# Appendix: Closed form factor of a trapezoidal line

**Conventions.** A long straight line runs along $y$. Its cross-section is a symmetric trapezoid with its base on $z=0$, its top on $z=h$ and its midline on $x=0$. The bottom width is $w$. The sidewall angle $\beta$ is the interior angle between base and wall, with $0<\beta<90^\circ$, and $c=\cot\beta$. The top width and the mean width are

$$w_t=w-2ch\ge 0,\qquad w_m=w-ch .$$

The momentum transfer $\mathbf q$ is the outgoing minus the incoming wave vector, and $q_y=0$. Scattering is single, and the line has a uniform scattering-length density contrast $\Delta\rho$ against its surroundings. The amplitude per unit length of line is then proportional to $\Delta\rho\,F$, where

$$F(q_x,q_z)=\iint_{\text{trapezoid}} e^{-i(q_xx+q_zz)}\,dx\,dz .$$

$F$ has the dimension of an area.

## Problem 1. One horizontal slice

Find the half-width $a(z)$ of the trapezoid at height $z$, and integrate the phase factor $e^{-iq_xx}$ across that slice for $q_x\neq0$.

**Solution.** A wall that rises by $z$ moves inward by $z\cot\beta=cz$. The two walls are therefore

$$x_R(z)=\frac w2-cz,\qquad x_L(z)=-\frac w2+cz,$$

and the half-width is $a(z)=w/2-cz$. The integral across the slice is

$$\int_{-a}^{a}e^{-iq_xx}\,dx=\left[\frac{e^{-iq_xx}}{-iq_x}\right]_{-a}^{a}=\frac{e^{iq_xa}-e^{-iq_xa}}{iq_x}.$$

The term $e^{iq_xa}$ comes from the lower limit $x=-a$, which is the left wall. The term $e^{-iq_xa}$ comes from the right wall. The slice is thus written as a difference of two wall contributions.

## Problem 2. The integral over height

Evaluate $G(u)=\int_0^h e^{-iuz}\,dz$ for real $u$. Find its modulus, its zeros and a bound for large $|u|$.

**Solution.** For $u\neq0$ the antiderivative gives

$$G(u)=\frac{1-e^{-iuh}}{iu},$$

and for $u=0$ the integrand is 1, so $G(0)=h$. Taking out the phase at half height,

$$1-e^{-iuh}=e^{-iuh/2}\left(e^{iuh/2}-e^{-iuh/2}\right)=2i\,e^{-iuh/2}\sin\frac{uh}{2},$$

so that

$$G(u)=h\,e^{-iuh/2}\,S(u),\qquad S(u)=\frac{\sin(uh/2)}{uh/2},\qquad S(0)=1 .$$

Hence $|G|=h|S|$. The largest value $h$ is reached at $u=0$. The zeros lie at $u=2\pi n/h$ with $n$ a nonzero integer, so the central lobe covers $|u|<2\pi/h$. Since $|1-e^{-iuh}|\le2$, the bound $|G(u)|\le2/|u|$ holds for every $u\ne0$.

## Problem 3. The closed form

Combine the two integrals into $F(q_x,q_z)$.

**Solution.** Insert $a(z)=w/2-cz$ into the slice of Problem 1 and multiply by $e^{-iq_zz}$. The left-wall exponent becomes

$$iq_x\left(\frac w2-cz\right)-iq_zz=\frac{iq_xw}{2}-i(q_z+cq_x)z,$$

and the right-wall exponent becomes

$$-iq_x\left(\frac w2-cz\right)-iq_zz=-\frac{iq_xw}{2}-i(q_z-cq_x)z .$$

Both are linear in $z$, so each height integral is a $G$ from Problem 2:

$$\boxed{F=\frac{e^{iq_xw/2}\,G(q_z+cq_x)-e^{-iq_xw/2}\,G(q_z-cq_x)}{iq_x}}$$

The formula holds for $q_x\neq0$, with $G(0)=h$ wherever an argument vanishes. The value at $q_x=0$ follows in the next problem.

## Problem 4. The line $q_x=0$

Find $F(0,q_z)$ as the limit of the closed form, write it out for $q_z\ne0$, and find $F(0,0)$.

**Solution.** To first order in $q_x$,

$$e^{\pm iq_xw/2}=1\pm\frac{iq_xw}{2},\qquad G(q_z\pm cq_x)=G(q_z)\pm cq_xG'(q_z).$$

In the numerator the terms of order zero cancel. The terms of first order add up to $iq_xw\,G+2cq_x\,G'$. Division by $iq_x$ gives

$$F(0,q_z)=w\,G(q_z)-2ic\,G'(q_z).$$

Differentiation of $G(u)=-i(1-e^{-iuh})/u$ yields

$$G'(u)=\frac{h\,e^{-iuh}}{u}+\frac{i(1-e^{-iuh})}{u^2}.$$

Inserting both and collecting powers of $q_z$,

$$F(0,q_z)=-\frac{i}{q_z}\left(w-w_t\,e^{-iq_zh}\right)+\frac{2c}{q_z^2}\left(1-e^{-iq_zh}\right).$$

The first bracket contains the base, of width $w$ at height 0, and the top, of width $w_t$ at height $h$.

At $q_z=0$ the definition of $G$ gives $G(0)=h$ and $G'(0)=-i\int_0^hz\,dz=-ih^2/2$. Therefore

$$F(0,0)=wh-ch^2=h\,w_m,$$

which is the area of the trapezoid.

## Problem 5. The squared modulus

Write $|F|^2$ for $q_x\ne0$ in real quantities.

**Solution.** Let $u_\pm=q_z\pm cq_x$ and $S_\pm=S(u_\pm)$. With $G(u_\pm)=h\,e^{-iu_\pm h/2}S_\pm$, the phases of the two terms are

$$\pm\frac{q_xw}{2}-\frac{(q_z\pm cq_x)h}{2}=-\frac{q_zh}{2}\pm\frac{q_x(w-ch)}{2}=-\frac{q_zh}{2}\pm\frac{q_xw_m}{2}.$$

The closed form becomes

$$F=\frac{h\,e^{-iq_zh/2}}{iq_x}\left(e^{iq_xw_m/2}S_+-e^{-iq_xw_m/2}S_-\right),$$

and its squared modulus is

$$|F|^2=\frac{h^2}{q_x^2}\left[S_+^2+S_-^2-2S_+S_-\cos(q_xw_m)\right].$$

The first two terms belong to the left and the right wall. The third is their interference, and its phase contains the mean width, which is the distance between the midpoints of the walls.

## Problem 6. The streaks

Let $\mathbf q$ grow along a fixed direction. Show that $|F|$ falls as $1/q^2$ or faster except along the normals of the faces, and find the strength of the sidewall streaks.

**Solution.** Write $(q_x,q_z)=q\,(s,t)$ with $s^2+t^2=1$ and $q>0$.

*General direction.* Let $s\neq0$ and $t\pm cs\neq0$. The bound $|G(u)|\le2/|u|$ gives

$$|F|\le\frac{2}{q^2|s|}\left(\frac1{|t+cs|}+\frac1{|t-cs|}\right).$$

*Right wall.* The wall $x+cz=w/2$ has the outward normal $(1,c)$, or $(\sin\beta,\cos\beta)$ after normalisation. Along it $q_z-cq_x=0$, so the right-wall term keeps its full height integral:

$$F=\frac{e^{iq_xw/2}\,G(2cq_x)-e^{-iq_xw/2}\,h}{iq_x}.$$

Since $|G(2cq_x)|\le1/(c|q_x|)$ tends to zero, $|q_x||F|\to h$. With $q_x=q\sin\beta$,

$$q\,|F|\to\frac{h}{\sin\beta},$$

which is the length of the wall in the cross-section.

*Left wall.* Its outward normal is $(-\sin\beta,\cos\beta)$. Along it $q_z+cq_x=0$, and the same steps give the same limit. The opposite directions $-\mathbf q$ give equal moduli, because $F(-\mathbf q)=F(\mathbf q)^*$ for a real density.

*Base and top.* Their common normal is the $q_z$ axis. The result of Problem 4 and the triangle inequality give

$$|q_z|\,|F(0,q_z)|\ge w-w_t-\frac{4c}{|q_z|}=2ch-\frac{4c}{|q_z|}.$$

The right side tends to $2ch>0$, so here too $|F|$ falls as $1/q$.

The trapezoid thus has three streaks through the origin. Two lie along the sidewall normals, on

$$q_z=\pm c\,q_x,$$

and the third lies along $q_x=0$, from the base and the top. The sidewall streaks make the angle $90^\circ-\beta$ with the $q_x$ axis.

## Problem 7. A grating of such lines

Identical lines repeat with pitch $P$ on a laterally uniform substrate. Find the values of $q_x$ at which their amplitudes add in phase, and the orders for which the central lobes of the two sidewall streaks do not overlap.

**Solution.** A shift of the line by $nP$ multiplies $F$ by $e^{-iq_xnP}$. For $N$ lines the amplitude is $F\sum_{n=0}^{N-1}e^{-iq_xnP}$. All terms of the sum equal 1 when

$$q_x=\frac{2\pi m}{P},\qquad m\ \text{integer},$$

and the amplitude is then $NF$. For $m\neq0$ the substrate adds nothing, since $\int_0^Pe^{-2\pi imx/P}dx=0$. Each order is therefore a cut through $F$ at fixed $q_x$, with $q_z$ as the variable.

Along this cut the central lobes are centred at $q_z=\pm cq_x$, and each extends by $2\pi/h$ to either side. They do not overlap when the distance of the centres is at least the sum of the half-widths:

$$2c|q_x|\ge\frac{4\pi}{h}\quad\Longrightarrow\quad |m|\ge\frac{P}{ch}.$$

The product $ch$ is the horizontal run of one wall. The smaller it is, the higher the order at which the lobes separate.

## Problem 8. A silicon dioxide grating

A silicon dioxide grating is 100 nm high and has walls at 80°. Take an assumed bottom width of 70 nm and an assumed pitch of 150 nm. Find the streak positions and $|F|$ at their centres for orders 3, 6 and 9. For order 9, find the wall angle that results if the maximum along $q_z$ is taken for the streak centre.

**Solution.** $F$ contains lengths and an angle, while the material enters through the common factor $\Delta\rho$. The dimensions therefore suffice, and the results are those of the model grating.

*Geometry.* The wall angle gives $c=$ 0.176. The top width is 34.7 nm and the mean width is 52.4 nm. The sidewall streaks are inclined by 10° to the $q_x$ axis.

*Separation of the lobes.* The limit of Problem 7 is $P/(ch)=$ 8.51, so order 9 is the lowest positive order with separate central lobes.

*Streak centres.* At the centre of the right-wall streak $S_-=1$ and $S_+=\sin(cq_xh)/(cq_xh)$. Problem 5 then gives

$$|F|=\frac{h}{q_x}\sqrt{1+S_+^2-2S_+\cos(q_xw_m)} .$$

The last column of the table is the square root, the ratio of $|F|$ to the value $h/q_x$ of one wall alone.

| Order | $q_x$ (nm⁻¹) | Centre $q_z=cq_x$ (nm⁻¹) | $\lvert F\rvert$ (nm²) | Ratio to $h/q_x$ |
|---|---|---|---|---|
| 3 | 0.126 | 0.0222 | 528 | 0.664 |
| 6 | 0.251 | 0.0443 | 472 | 1.19 |
| 9 | 0.377 | 0.0665 | 257 | 0.967 |

By the triangle inequality the ratio differs from 1 by at most $|S_+|\le1/(cq_xh)$. This bound shrinks as the order rises.

*Between the streaks.* At $q_z=0$ the two walls have equal factors $S_+=S_-=S(cq_x)$, and

$$|F|^2=\frac{2h^2}{q_x^2}\,S(cq_x)^2\left[1-\cos(q_xw_m)\right].$$

For order 9 this is 0.00236 times the value of $|F|^2$ at the streak centre.

*Wall angle from the maximum.* With $q_x$ held at order 9, the maximum of $|F|^2$ in the central lobe of the right wall lies at $q_z=$ 0.0607 nm⁻¹, below the streak centre. Equating this position with $q_x\cot\beta'$ gives

$$\beta'=\operatorname{arccot}\frac{q_{z,\max}}{q_x},$$

which is 80.9° instead of 80°. The error of 0.86° comes from the left wall: with $S_+$ set to zero, $|F|^2$ is proportional to $S_-^2$ and has its maximum at $q_z=cq_x$. The full expression for $|F|^2$ contains both walls and returns the maximum at its shifted place for $\beta=$ 80°.

$q_z$ runs across the central lobe of the right wall in the figure, which shows $|F|^2$ in units of $h^2/q_x^2$ at order 9, with the height fixed at 100 nm, the bottom width at 70 nm, the pitch at 150 nm and the wall angle at 80°. The right wall alone has its maximum at the streak centre, while the curve for both walls has its maximum at a smaller $q_z$.

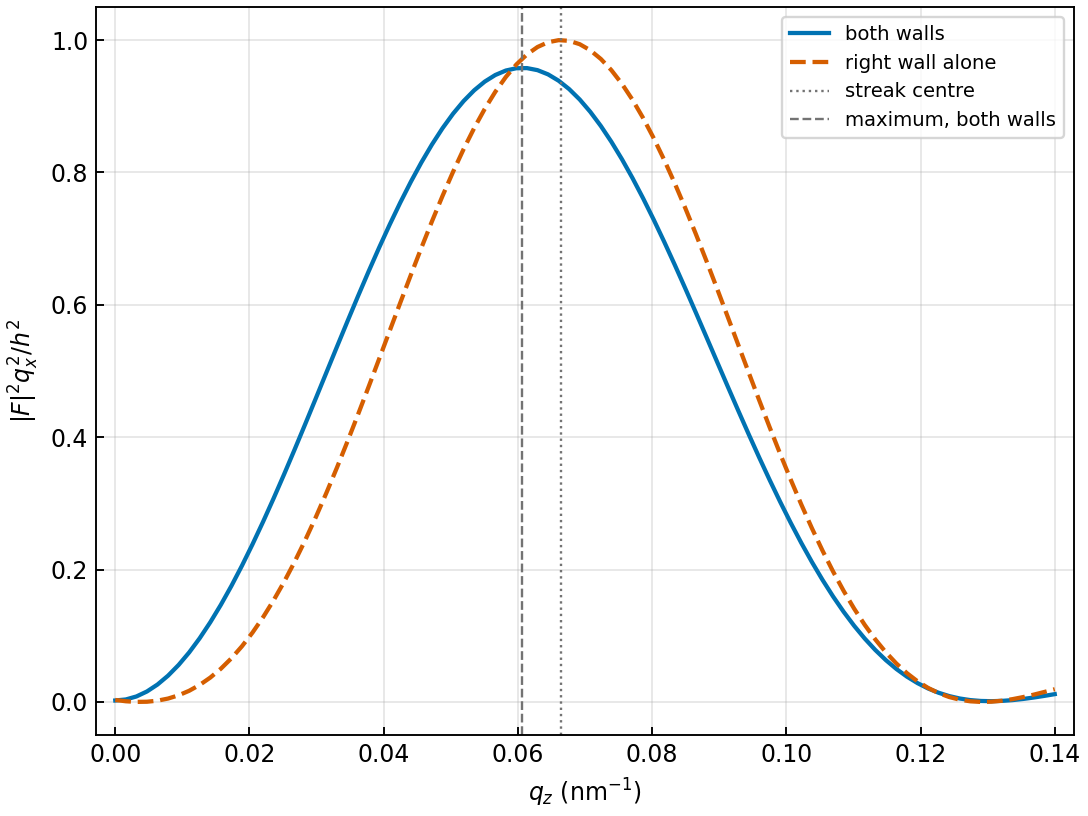

